# Dynamics-controlled truncation at third order: counter-circular pump–probe on a monolayer MoSe₂ model

## Model and conventions

- The σ⁺ pump $E_+$ creates electron–hole pairs in valley K, the σ⁻ probe $E_-$ in valley K′. This selection rule and the rotating-wave form of the coupling are premises. $E_\pm\propto e^{-i\omega_\pm t}$ are complex fields.
- $c_k,h_j$ annihilate electrons and holes of K. The fermions of K′ are distinct from them.
- $H$ is normal-ordered, so $H|0\rangle=0$ for the pair-free ground state $|0\rangle$. It conserves the electron number and the hole number of each valley.
- $A_y=\sum_{kj}\varphi^{y*}_{kj}h_jc_k$ annihilates a K pair, $X_x$ a K′ pair. The states $A_y^\dagger|0\rangle$ and $X_x^\dagger|0\rangle$ are complete orthonormal one-pair eigenstates with energies $\hbar\omega_y,\hbar\omega_x$.
- Light: $H_L=-E_+\sum_y d_yA_y^\dagger-E_-\sum_x d_xX_x^\dagger+\text{h.c.}$
- The states $|yx\rangle=A_y^\dagger X_x^\dagger|0\rangle$ are an orthonormal basis for one pair in each valley. There $H$ acts as $H_2=\hbar(\omega_y+\omega_x)+V$, which defines $V$.
- The system starts in $|0\rangle$ and evolves under $H+H_L$ alone (coherent limit).

Write $a_y=\langle A_y\rangle$, $p_x=\langle X_x\rangle$, $B_{yx}=\langle A_yX_x\rangle$. The signal is linear in $E_-$ and kept to order $|E_+|^2$.

## Result

An amplitude with $m$ pairs is $O(E^m)$. The pump-valley density matrix obeys

$$\langle c_k^\dagger c_{k'}\rangle=\sum_j\langle h_jc_k\rangle^*\langle h_jc_{k'}\rangle+O(E_+^4).\tag{1}$$

For vertical pairs this is $f_k=|p_k|^2+O(E_+^4)$. The signal closes on

$$i\hbar\dot p_x=\hbar\omega_xp_x-d_xE_-+\sum_y a_y^*(VB)_{yx},\tag{2}$$

$$i\hbar\dot B_{yx}=(H_2B)_{yx}-d_yE_+p_x-d_xE_-a_y,\tag{3}$$

with $i\hbar\dot a_y=\hbar\omega_ya_y-d_yE_+$. In (3), $p_x$ is of first order. With $|\Phi\rangle=\sum_{yx}a_yp_x|yx\rangle$, eliminating $B$ gives

$$(VB)_{yx}=\langle yx|V|\Phi(t)\rangle-\frac i\hbar\int_0^\infty\! d\tau\,\langle yx|Ve^{-iH_2\tau/\hbar}V|\Phi(t-\tau)\rangle.\tag{4}$$

Let the pulses excite one pair state per valley, labelled 1, with equal energies $\hbar\omega_1$. Let $\mathcal A$ be the area and $n=|a_1|^2/\mathcal A$. In the Markov limit

$$i\hbar\dot p_1=(\hbar\omega_1+nT)p_1-d_1E_-,\quad T=\mathcal A\langle11|V+V\frac{1}{2\hbar\omega_1+i0-H_2}V|11\rangle.\tag{5}$$

The excitation-induced shift is $n\,\mathrm{Re}\,T$. The excitation-induced dephasing is $\gamma=-n\,\mathrm{Im}\,T\ge0$, with $p_1\propto e^{-\gamma t/\hbar}$.

## Route 1: Heisenberg equations

Here the intervalley part of $H$ is taken as $\sum_{ab}U_{ab}\rho_a\rho'_b$, where $\rho_a$ and $\rho'_b$ are one-body, number-conserving operators of K and K′.

**Counting.** For a normal-ordered operator $O$ and one valley, let $m$ be the larger of its numbers of electron and hole annihilators, and $n_c$ the same for creators. Claim: $\langle O\rangle=O(E^{m+n_c})$ in that valley's field.

- $[O,H]$ contains at least as many annihilators and creators of each species as $O$, because every contraction with $H$ returns what it removes.
- $[O,H_L]$ lowers $m+n_c$ by at most 1, at the cost of one field factor.
- At order $j<m+n_c$ these expectation values therefore obey a homogeneous linear system, by induction on $j$. They start from zero and stay zero.

**Factorisation.** Let $P$ be $A_{y'}$, $X_x$ or $A_{y'}X_x$. At leading order the commutator of $A_y^\dagger P$ with $H+H_L$ acts on one factor at a time. Hence $\langle A_y^\dagger P\rangle$ and $a_y^*\langle P\rangle$ obey the same equation with the same zero start:

$$\langle A_y^\dagger P\rangle=a_y^*\langle P\rangle\quad\text{at leading order}.$$

**Densities.** On states with equal electron and hole numbers in K,

$$c_k^\dagger c_{k'}=\sum_jc_k^\dagger h_j^\dagger h_jc_{k'}-\sum_qc_k^\dagger c_q^\dagger c_qc_{k'}.$$

The last sum is $O(E_+^4)$ by counting. The first factorises, which gives (1). The same identity, with its analogue for holes, gives

$$\rho_a=\sum_{yy'}\langle y|\rho_a|y'\rangle A_y^\dagger A_{y'}+(\text{terms }O(E_+^4)).$$

**Equation for $p$.** Three commutators are needed.

- Within K′: $\hbar\omega_xX_x$ plus terms with $m=2,\ n_c=1$, which are of third order in the probe.
- Light: $d_x$ minus K′ density operators. These are Pauli blocking, of order $|E_-|^2$, and drop from a signal linear in $E_-$.
- Between valleys: $[X_x,\rho'_b]=\sum_{x'}\langle x|\rho'_b|x'\rangle X_{x'}$, hence
$$\sum_{ab}U_{ab}\rho_a[X_x,\rho'_b]\to\sum_{yy'x'}V_{yx,y'x'}A_y^\dagger A_{y'}X_{x'},$$
with $V_{yx,y'x'}=\sum_{ab}U_{ab}\langle y|\rho_a|y'\rangle\langle x|\rho'_b|x'\rangle$.

Factorisation turns the last expectation value into $\sum_ya_y^*(VB)_{yx}$. This is (2). The commutator of $A_yX_x$, kept at leading order, gives (3).

**Elimination.** Set $C_{yx}=B_{yx}-a_yp_x$. The field terms cancel:

$$i\hbar\dot C=H_2C+V\Phi.$$

The solution with zero start is

$$C(t)=-\frac i\hbar\int_0^\infty d\tau\,e^{-iH_2\tau/\hbar}V\Phi(t-\tau).$$

Inserting $B=\Phi+C$ gives (4).

**Markov limit.** Let the envelopes be constant while the kernel $\langle11|Ve^{-iH_2\tau/\hbar}V|11\rangle e^{2i\omega_1\tau}$ decays. Then $\Phi(t-\tau)=\Phi(t)e^{2i\omega_1\tau}$, and the $\tau$ integral gives the resolvent in (5). Replacing the first-order $p_1$ by $p_1$ changes terms of order $|E_+|^4E_-$. With eigenstates $|\nu\rangle$ of $H_2$,

$$-\mathrm{Im}\,T=\pi\mathcal A\sum_\nu|\langle\nu|V|11\rangle|^2\,\delta(2\hbar\omega_1-E_\nu)\ge0.$$

## Route 2: state vector and frequency domain

**Amplitudes.** Expand

$$|\psi\rangle=c_0|0\rangle+\sum_y\alpha_yA_y^\dagger|0\rangle+\sum_x\beta_xX_x^\dagger|0\rangle+\sum_{yx}B_{yx}|yx\rangle+\dots$$

$H$ keeps the pair number and each field factor changes it by one, so $m$ pairs need at least $m$ factors. At the required order

$$i\hbar\dot c_0=-\sum_yd_y^*E_+^*\alpha_y,\qquad i\hbar\dot\alpha_y=\hbar\omega_y\alpha_y-d_yE_+c_0,$$

$$i\hbar\dot\beta_x=\hbar\omega_x\beta_x-d_xE_-c_0-\sum_yd_y^*E_+^*B_{yx},$$

$$i\hbar\dot B_{yx}=(H_2B)_{yx}-d_yE_+\beta_x-d_xE_-\alpha_y.$$

At leading order $\alpha_y=a_y$ and $\beta_x=p_x$, so the last line is (3).

**Density.** At order $|E_+|^2$ the one-pair component alone contributes to $\langle c_k^\dagger c_{k'}\rangle$. With $\chi_{kj}=\langle0|h_jc_k|\psi\rangle$ the value is $\sum_j\chi^*_{kj}\chi_{k'j}$. Since $\langle h_jc_k\rangle=\chi_{kj}+O(E_+^3)$, (1) follows.

**Polarisation.** To the required order

$$p_x=c_0^*\beta_x+\sum_y\alpha_y^*B_{yx}.$$

Differentiate by the product rule. The terms $d_yE_+\alpha_y^*\beta_x$ cancel in pairs, and so do the terms $d_y^*E_+^*c_0^*B_{yx}$. What remains is

$$i\hbar\dot p_x=\hbar\omega_xp_x-d_xE_-\Big(|c_0|^2+\sum_y|\alpha_y|^2\Big)+\sum_y\alpha_y^*(VB)_{yx}.$$

The bracket is the norm, equal to 1 at this order. This is (2).

**Elimination.** Take one frequency component of $a$ and one of $p$, with energies summing to $\mathcal E$, switched on slowly. Subtracting the equation of the product $\Phi$ from (3) leaves an algebraic equation for $C=B-\Phi$:

$$(\mathcal E+i0-H_2)C=V\Phi\;\Rightarrow\;VB=\Big[V+V\frac1{\mathcal E+i0-H_2}V\Big]\Phi.$$

A pulse is a superposition of such components. The dependence of the bracket on $\mathcal E$ is the memory, because

$$\frac1{\mathcal E+i0-H_2}=-\frac i\hbar\int_0^\infty d\tau\,e^{i(\mathcal E+i0-H_2)\tau/\hbar}.$$

This reproduces (4). Setting $\mathcal E=2\hbar\omega_1$ for all components is the Markov limit and gives (5). The identity $\mathrm{Im}\,(z+i0)^{-1}=-\pi\delta(z)$ for real $z$ gives $\mathrm{Im}\,T\le0$.

## Numbers for a model kernel

Take $\mathcal A\langle11|V|11\rangle=Us$ and the kernel

$$\mathcal A\langle11|Ve^{-iH_2\tau/\hbar}V|11\rangle e^{2i\omega_1\tau}=G^2s\,e^{-(i\Delta+\Gamma)\tau/\hbar}.$$

All parameters are assumed: $U$ = 2 meV, $G$ = 20 meV, $s$ = 50 nm², $\Delta$ = 20 meV, $\Gamma$ = 10 meV. The integral gives

$$nT=ns\Big[U-G^2\frac{\Delta+i\Gamma}{\Delta^2+\Gamma^2}\Big].$$

At a pump density $n$ = 10¹¹ cm⁻²:

| Quantity | Value |
|---|---|
| shift $n\,\mathrm{Re}\,T$ | −0.700 meV |
| dephasing $\gamma$ | 0.400 meV |
| decay time $\hbar/\gamma$ of $p_1$ | 1.65 ps |
| memory time $\hbar/\Gamma$ | 65.8 fs |

The model shift is to the red: the memory term outweighs the mean-field term $nsU$.

How do the shift and the dephasing depend on $\Delta$? The figure shows both for the model kernel, with $n$ = 10¹¹ cm⁻², $s$ = 50 nm², $U$ = 2 meV, $G$ = 20 meV and $\Gamma$ = 10 meV held fixed. The dephasing peaks at $\Delta=0$, where the shift equals the mean-field value $nsU$; the shift is to the blue for negative $\Delta$ and turns to the red just above $\Delta=0$.

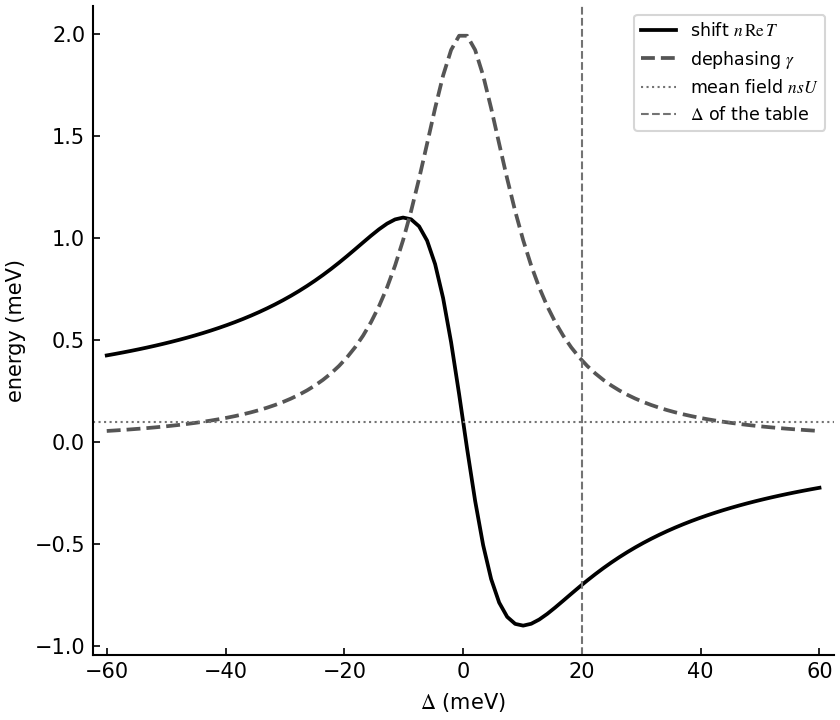

## What each route assumes

**Both routes**

- Start in $|0\rangle$, pair-conserving $H$, separate valleys, weak fields, no reservoir.
- For (5): one resonant pair state per valley, envelopes constant over the memory time, and $\mathcal A\to\infty$ at fixed $n$ before $i0\to0$.
- A bound two-pair state $|b\rangle$ with $\langle b|V|11\rangle\neq0$ adds a kernel term of constant modulus. The decay premise then fails; (4), derived without it, still holds.

**Route 1**

- The intervalley coupling is a sum of products of one-body operators.
- Factorisation needs $\langle A_y^\dagger A_y\rangle$ and $|a_y|^2$ to obey the same equation. An added relaxation that damps $a_y$ but not $\langle A_y^\dagger A_y\rangle$ breaks (1).

**Route 2**

- The system has a state vector at all times.
- $V$ may be any Hermitian operator on the states $|yx\rangle$; its form in fermion operators is not used.
- The fields have a Fourier decomposition.